# Appendix: The charge-potential formula from a two-site model of Ni 2p in NiO

## Statement and conventions

Transferring $q$ electrons from a cation valence shell of radius $r$ to the anions of a rocksalt lattice changes the initial-state binding energy of a cation core level by

$$
\Delta E = qK\left(\frac{1}{r}-\frac{A}{d}\right),\qquad K=\frac{e^2}{4\pi\varepsilon_0}. \tag{1}
$$

Here $e>0$ is the elementary charge, $d$ is the nearest cation–anion distance and $A>0$ is the Madelung constant referred to $d$. The ions carry charges $+qe$ and $-qe$. The reference state has neutral atoms on the same sites.

The binding energy is minus the energy of the core orbital, with all orbitals frozen. The electrostatic potential is zero at infinity. A positive $\Delta E$ means a more tightly bound core electron. The core electron interacts with the valence charge through the classical Coulomb energy alone; exchange and relaxation are outside the model.

A model with two sites and three basis functions gives equation (1) with $A=1$. Adding further ions replaces this 1 by the lattice sum.

## The model

One Ni atom sits at the origin and one O atom at distance $d$ on the $z$ axis. The Ni 2p level is represented by three real functions

$$
p_i(\boldsymbol\rho)=\sqrt{\frac{3}{4\pi}}\,\frac{\rho_i}{\rho}\,R(\rho),\qquad i=x,y,z,
$$

with a radial function confined to a ball of radius $s$:

$$
R(\rho)=N\rho\,(s^2-\rho^2)\ \text{ for }\rho<s,\qquad R(\rho)=0\ \text{ for }\rho\ge s .
$$

The constant $N$ normalises $\int_0^s R^2\rho^2\,d\rho=1$. With $t=\rho/s$, the mean square radius is

$$
\langle\rho^2\rangle=s^2\,\frac{\int_0^1 t^6(1-t^2)^2\,dt}{\int_0^1 t^4(1-t^2)^2\,dt}
=s^2\,\frac{8/693}{8/315}=\frac{5}{11}\,s^2 .
$$

In the neutral reference state both atoms are spherical, and the charge of the O atom does not reach the core ball. By Newton's shell theorem the neutral O atom then produces no potential there. The three functions are degenerate, with a common binding energy $B_0$.

Now $q$ electrons leave a spherical Ni shell of radius $r>s$ and enter a spherical O shell of radius $b<d-s$. The core functions stay fixed. The change of the core Hamiltonian has two parts.

**The emptied Ni shell.** Inside a uniformly charged spherical shell the potential is constant. The removed electrons had repelled the core electron with energy $qK/r$ throughout the ball. Their removal lowers all three orbital energies by $qK/r$, so it raises all three binding energies by the same amount.

**The filled O shell.** Outside this shell its added charge acts as a point charge $-qe$ at the O site. The core electron gains the repulsive energy

$$
U(\boldsymbol\rho)=\frac{qK}{|\boldsymbol\rho-d\,\hat{\mathbf z}|}
=qK\sum_{l=0}^{\infty}\frac{\rho^l}{d^{\,l+1}}P_l(\cos\theta),\qquad \rho<d. \tag{2}
$$

## Solution in closed form

Reflections in the $xz$ and $yz$ planes leave $U$ unchanged, so all off-diagonal elements between the three functions vanish. A product of two p functions contains angular momenta $l=0$ and $l=2$ alone. The series (2) therefore ends after two nonzero contributions. The angular averages of $P_2$ are

$$
\langle P_2\rangle_z=\frac32\int_{-1}^{1}u^2P_2(u)\,du=\frac25,\qquad
\langle P_2\rangle_{x,y}=\frac34\int_{-1}^{1}(1-u^2)P_2(u)\,du=-\frac15 .
$$

Inserting $\langle\rho^2\rangle=5s^2/11$ gives the diagonal elements

$$
U_{zz}=\frac{qK}{d}\left(1+\frac{2s^2}{11d^2}\right),\qquad
U_{xx}=U_{yy}=\frac{qK}{d}\left(1-\frac{s^2}{11d^2}\right).
$$

The matrix is diagonal, so the changes of binding energy are

$$
\Delta E_z=qK\left[\frac1r-\frac1d\left(1+\frac{2s^2}{11d^2}\right)\right],\qquad
\Delta E_{x}=\Delta E_y=qK\left[\frac1r-\frac1d\left(1-\frac{s^2}{11d^2}\right)\right]. \tag{3}
$$

The quadrupole terms cancel in the mean over the three functions:

$$
\overline{\Delta E}=\frac{\Delta E_x+\Delta E_y+\Delta E_z}{3}=qK\left(\frac1r-\frac1d\right). \tag{4}
$$

This is equation (1) with $A=1$. It holds at every core size $s$ that meets the stated conditions $s<r$ and $s+b<d$. The splitting between the levels is

$$
\Delta E_x-\Delta E_z=\frac{3s^2}{11d^2}\,\frac{qK}{d}.
$$

## Numbers for the pair

The cubic lattice constant of NiO is $a=$ 4.171 Å (compiled value, Peitao Liu 2019), which gives $d=a/2=$ 2.086 Å. The formal ionic charge is $q=$ 2. The shell radius $r=$ 1.0 Å and the core radius $s=$ 0.2 Å are assumed model parameters. The energies below are therefore results of the model.

The free-ion term is $qK/r=$ 28.8 eV, and the O ion subtracts $qK/d=$ 13.8 eV. The level shifts from equation (3) are

- $\Delta E_x=\Delta E_y=$ 15.002 eV;
- $\Delta E_z=$ 14.967 eV.

Their mean is 14.990 eV, and the splitting is 34.6 meV.

## From the pair to the lattice

Let further ions with charges $Q_je$ stand at distances $R_j$ from the Ni core, each spherical and with no charge inside the core ball. The sum of the three p densities is spherical:

$$
\sum_i |p_i|^2=\frac{3}{4\pi}R(\rho)^2 .
$$

The potential of the other ions is harmonic inside the ball. By the mean-value theorem, its average over this density equals its value at the centre. An ion of charge $Q_je$ changes the energy of an electron there by $-Q_jK/R_j$, and hence the binding energy by $+Q_jK/R_j$. Superposition gives

$$
\overline{\Delta E}=K\left(\frac qr+\sum_j\frac{Q_j}{R_j}\right)
=qK\left(\frac1r-\frac{A_C}{d}\right),\qquad
A_C=-\frac dq\sum_j\frac{Q_j}{R_j}. \tag{5}
$$

The number $A_C$ depends on the arrangement of the ions and on their charge ratios. For the pair, $Q_1=-q$ and $R_1=d$, so $A_C=1$.

The next step is a cube of eight ions with edge $d$ and alternating charges. Seen from one corner, there are three opposite charges at $d$, three like charges at $\sqrt2\,d$ and one opposite charge at $\sqrt3\,d$:

$$
A_8=3-\frac{3}{\sqrt2}+\frac{1}{\sqrt3}=1.4560.
$$

For the full rocksalt lattice the sites are $d(i,j,l)$ with integer $i,j,l$, and the charges are $(-1)^{i+j+l}qe$. The sum is taken over growing cubes centred on the Ni core. Ions on the faces, edges and corners of a cube count with weights $1/2$, $1/4$ and $1/8$. Each cube is then neutral, and its potential is zero at infinity. The limit is

$$
A=-\lim_{M\to\infty}\sum_{\substack{|i|,|j|,|l|\le M\\(i,j,l)\ne(0,0,0)}} w_{ijl}\,\frac{(-1)^{i+j+l}}{\sqrt{i^2+j^2+l^2}},
$$

where $w_{ijl}$ is the stated weight, equal to 1 in the interior. Benson's series gives the same constant in rapidly converging form:

$$
A=12\pi\sum_{m,n=1,3,5,\ldots}\operatorname{sech}^2\!\left(\frac{\pi}{2}\sqrt{m^2+n^2}\right)=1.74756.
$$

Equation (5) with $A_C=A$ is equation (1).

In the lattice the formula also holds for each p function separately. The $l=2$ part of the potential at the Ni site is described by a symmetric traceless tensor of rank two. Cubic symmetry makes this tensor a multiple of the unit matrix, and zero trace makes that multiple zero. The first coordination shell shows the cancellation directly. For $p_z$, the two O ions on the $z$ axis contribute $2U_{zz}$ and the four others contribute $4U_{xx}$, with total $6qK/d$.

The change of the core Hamiltonian is thus a multiple of the unit matrix in the p space. If the spin–orbit operator is kept fixed during the charge transfer, the 2p$_{1/2}$ and 2p$_{3/2}$ levels both shift by $\Delta E$, and their separation is unchanged.

## Comparison

The same $q$, $r$ and $d$ give the following mean shifts. The cancelled fraction is the ratio of the potential term to the free-ion term, $A_Cr/d$.

| Arrangement | $A_C$ | Mean shift (eV) | Cancelled fraction |
|---|---:|---:|---:|
| Free Ni ion | 0 | 28.8 | 0 |
| Ni–O pair | 1 | 15.0 | 0.480 |
| Cube of eight ions | 1.456 | 8.69 | 0.698 |
| Rocksalt lattice | 1.748 | 4.67 | 0.838 |

The pair contains both terms of the formula with their signs. The cube and the lattice change the coefficient of the second term. In this model the lattice term cancels more than four fifths of the free-ion shift.

The plot below shows the mean shift of the four arrangements against the shell radius $r$, with $q=$ 2 and $d=$ 2.086 Å held fixed. The curves all fall with the same slope at a given $r$, because the surrounding ions only subtract a constant. In the range shown, only the lattice curve changes sign, at $r=d/A=$ 1.193 Å.

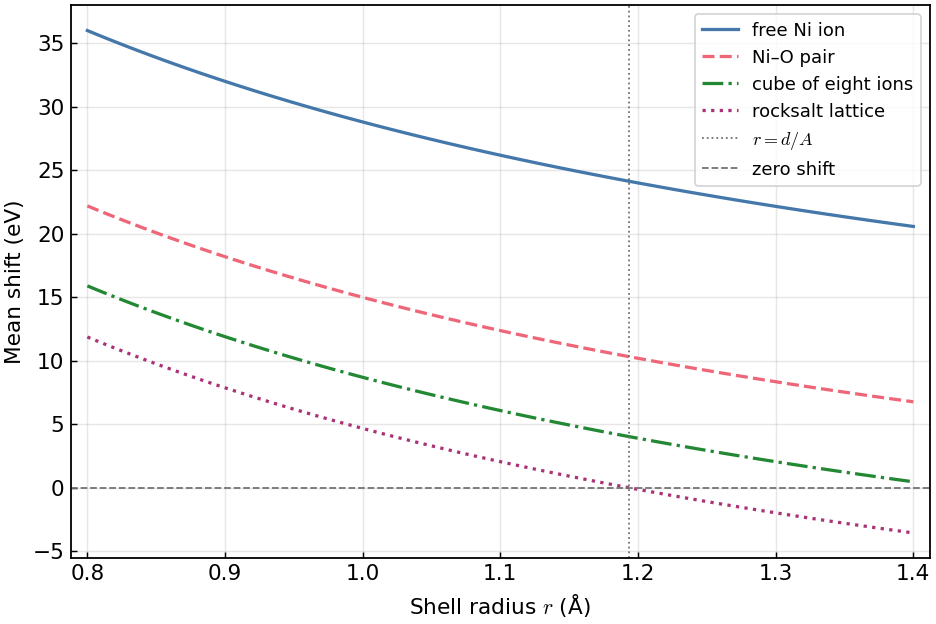

Three consequences follow from equation (1).

1. **Charge.** At fixed $r$ and $d$ the shift is linear in $q$. Its slope is $K(1/r-A/d)=$ 2.33 eV per transferred electron.

2. **Sign.** The shift vanishes at the shell radius
$$
r_0=\frac dA=1.193\ \text{Å}.
$$
It is positive for $r<r_0$ and negative for $r>r_0$, within the conditions on the charge shells.

3. **Sensitivity.** Differentiation at fixed $q$ and $d$ gives
$$
-\frac{r}{\Delta E}\frac{\partial\Delta E}{\partial r}=\frac{1}{1-Ar/d}=6.17.
$$
A small relative increase of $r$ lowers the shift by this multiple of the relative increase. The factor exceeds 1 because the lattice term reduces $\Delta E$ but does not depend on $r$.